Student: A local kernel from the uniform electron gas gains memory when I keep its frequency dependence. How can that spoil a harmonic well?

Lecturer: Take N electrons with Coulomb repulsion in the potential ω₀²r²/2. Use Hartree atomic units, linear response and the time factor exp(−iωt). The centre of mass separates from the relative motion, so a uniform force along x carries the ground-state density n₀ rigidly through a displacement X(t), which obeys the equation of an undamped oscillator of frequency ω₀. That is the harmonic potential theorem, and the oscillation is the Kohn mode.

The Kohn–Sham system must reproduce this motion, so its exchange-correlation potential v_xc⁰ travels with the density: δn = −X ∂ₓn₀ and δv_xc = −X ∂ₓv_xc⁰. The kernel f_xc maps δn onto δv_xc, and the drive may have any frequency and direction. Hence, at every ω,

∫ f_xc(r,r′,ω) ∇′n₀(r′) d³r′ = ∇v_xc⁰(r).  (1)

A local kernel f(n₀(r),ω) δ(r−r′) reduces this to f(n₀,ω)∇n₀ = ∇v_xc⁰. The right side contains no ω, so f must be frequency independent wherever ∇n₀ ≠ 0.

Student: That is a broken identity. Show me a broken spectrum.

Lecturer: Split the kernel into a static part and the local remainder Δf = f(n₀,ω) − f(n₀,0). Let the static part, local or not, derive from the translation-invariant functional that produced n₀. It then exerts no net force, and neither does the Hartree potential. Assume that the Kohn mode is isolated among the dipole modes, and work to first order in Δf, so that δn may be taken as rigid. The extra potential δv = −XΔf ∂ₓn₀ exerts the force

−∫ n₀ ∂ₓδv d³r = −X ∫ (∂ₓn₀)² Δf d³r.

Ehrenfest's theorem equates −Nω²X to this force plus −Nω₀²X, so

ω² − ω₀² = (1/N) ∫ (∂ₓn₀)² [f(n₀,ω₀) − f(n₀,0)] d³r.  (2)

Write ω = ω₀ + Δω − iΓ/2, with shift Δω and full width Γ. If Im f < 0, then Γ > 0: the electrons brake their own centre of mass. That width is spurious, because the theorem demands Γ = 0.

Student: It might be tiny. What sets its size?

Lecturer: A kernel is an energy times a volume, and Coulomb's constant and the density supply that dimension as n^(−2/3). Assume the model

Δf = a n^(−2/3) h(ωτ),  h(z) = 1 − (1−iz)^(−3/2),

with a positive pure number a and a density-independent memory time τ. On the principal branch h is analytic in the upper half plane, so the kernel is causal.

Take the Hooke model, N = 2 in the singlet ground state, with the static functional that yields its interacting density. Scale lengths by s = √ω₀ r and write n₀ = ω₀^(3/2) ν(s). Equation (2) becomes

(ω² − ω₀²)/ω₀² = aλk(λ) h(z),  k = (1/6) ∫ |∇ν|² ν^(−2/3) d³s.  (3)

The 1/6 is 1/N times the angular average 1/3. Here z = ω₀τ, and λ = ω₀^(−1/2) is the Coulomb energy at one oscillator length divided by ω₀. To first order in a, with aλk ≪ 1,

Δω = (aλkω₀/2) Re h,  Γ = −aλkω₀ Im h.  (4)

So a sets the scale, while z and λ define the regimes.

Student: Then a short memory should cost me nothing before second order.

Lecturer: That holds for the shift, but the width appears earlier. For z ≪ 1 the binomial series gives

h = −3iz/2 + 15z²/8 + 35iz³/16 + O(z⁴),

so Γ = (3/2)aλkω₀z(1 − 35z²/24 + …), while Δω ≈ (15/16)aλkω₀z². For z ≫ 1,

h = 1 + (1−i)/(√2 z^(3/2)) + O(z^(−5/2)).

The width falls as z^(−3/2), and the shift approaches the plateau aλkω₀/2 from above.

To locate the crossover put z = tan θ. Then −Im h = (cos θ)^(3/2) sin(3θ/2), whose derivative is proportional to cos(5θ/2). At fixed λ the width therefore peaks at z = tan(π/5) = 0.727.

Student: Wait. At large z your kernel is frequency independent again. Why does a shift survive?

Lecturer: Frequency independence is necessary, but not sufficient. The static kernel already supplies the whole right side of (1), and the high-frequency kernel exceeds it by a n₀^(−2/3).

Student: You have still hidden the electron repulsion inside k.

Lecturer: Then start with the stiff well, λ ≪ 1. In scaled units the centre of mass is Gaussian with variance 1/4 per component, and the separation u has the Hamiltonian −∇² + u²/4 + λ/u. At λ = 0 the density is ν₀ = 2π^(−3/2) exp(−s²), which gives

k₀ = 2^(4/3) (3/4)^(5/2)/√π = 0.693.

The unperturbed spherical relative states are exp(−u²/4) Lⱼ(u²/2), with excitation energy 2j, where Lⱼ is the associated Laguerre polynomial of order 1/2. Ground-state averages obey ⟨Lⱼ/u⟩/⟨Lⱼ²⟩ = √(2/π)/(2j+1), and averaging over the second electron turns Lⱼ(u²/2) into Lⱼ(s²)/2ʲ. First-order perturbation theory thus gives

δν = −λ√(2/π) ν₀ Σ Lⱼ(s²)/[2ʲ j(2j+1)],

with sums over j ≥ 1. Varying (3) gives δk = ∫ ν₀^(1/3) (2 − 8s²/9) δν d³s. Integrating term by term,

k = k₀(1 − cλ + …),  c = (4/3)√(2/π) Σ C(2j,j)(2 + 1/j)/32ʲ = 0.217,

where C is the binomial coefficient. Weak repulsion lowers k.

Student: Extrapolate that and k turns negative, although its integrand is positive.

Lecturer: The soft well, λ ≫ 1, needs its own expansion. The potential u²/4 + λ/u has its minimum at u₀ = (2λ)^(1/3), where the radial vibration has frequency √3 and variance 1/√3. Each electron sits half a separation from the centre of mass. The density is therefore a Gaussian shell of radius ρ = u₀/2, variance σ² = (1 + 1/√3)/4 and peak value (2π)^(−3/2)/(ρ²σ). Equation (3) gives

k ≈ √(3/(2π))/[8ρ^(2/3) σ^(7/3)] = k∞ λ^(−2/9),  k∞ = 0.348.

Curvature and anharmonicity enter at order 1/ρ through terms odd in s − ρ, which integrate to zero. The relative correction is thus of order ρ⁻², that is λ^(−2/3). Define the crossover by ρ = σ, where the shell radius equals its thickness. It lies at λ = 4σ³ = 0.991, or ω₀ = 1.02 hartree.

Student: And between the limits, where neither expansion has a small parameter?

Lecturer: At ω₀ = 1/2 hartree, or λ = √2, substitution shows that the nodeless function (1 + u/√2) exp(−u²/4) solves the relative problem with eigenvalue 5/2. Integrating out one electron gives

ν = ν₀ [7/4 + s²/2 + √(2/π) exp(−s²) + √2 (s + 1/(2s)) erf s]/(5/2 + 4/√π).

Quadrature yields k = 0.525. Both limiting forms fall short: the stiff-well line gives 0.480 and the shell gives 0.322.

With an assumed strength a = 0.1, the prefactor in (3) is aλk = 0.0742. The mode belongs at 13.6 eV. For three assumed memory times, in atomic units, (4) gives the model's errors:

τ = 0.2, z = 0.10:  Δω = 0.00934 eV, Γ = 0.149 eV
τ = 2, z = 1.0:  Δω = 0.390 eV, Γ = 0.555 eV
τ = 20, z = 10:  Δω = 0.514 eV, Γ = 0.0255 eV

The shift's plateau is 0.505 eV. The width peaks at 0.594 eV for τ = 1.45.

Compare the width with the shift as the memory time τ varies: the figure shows both from (4) at ω₀ = 0.5 hartree and a = 0.1, where the theorem demands zero for each. A short memory mainly damps the mode, since Γ starts as τ and Δω only as τ². Beyond its peak the width dies away, while the shift slightly overshoots its plateau and then settles onto it.

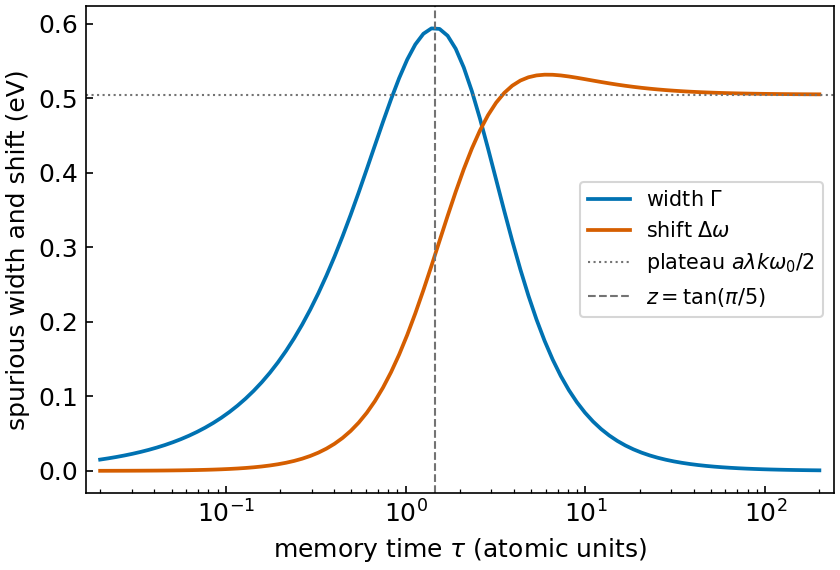

Student: Suppose I keep the kernel and tune the well. Can I escape?

Lecturer: Then λ and z move together. In the soft well the premise aλk ≪ 1 of (4) reads ω₀ ≫ (a k∞)^(18/7). The premise of an isolated Kohn mode also requires Γ and Δω to stay small against the gap to the next dipole mode. Where both premises hold, for λ ≫ 1 and z ≪ 1, combine the shell with the small-z series:

Γ/ω₀ ≈ (3/2) a k∞ τ ω₀^(11/18),  Δω/ω₀ ≈ (15/16) a k∞ τ² ω₀^(29/18).

For ω₀ → ∞, combine k₀ with the large-z series:

Γ/ω₀ ≈ a k₀/(√2 τ^(3/2) ω₀²),  Δω/ω₀ ≈ a k₀/(2√ω₀).

To first order in a, both relative errors fall toward both ends. At fixed τ the width dominates toward the soft end, once z ≪ 1. The shift dominates toward the stiff end, once z ≫ 1, and with both λ ≪ 1 and z ≫ 1 it grows as √ω₀. At any finite ω₀ and τ > 0, however, k is positive and 3θ/2 lies between 0 and 3π/4. Hence Γ > 0, and no choice of well within the range of (4) restores the theorem.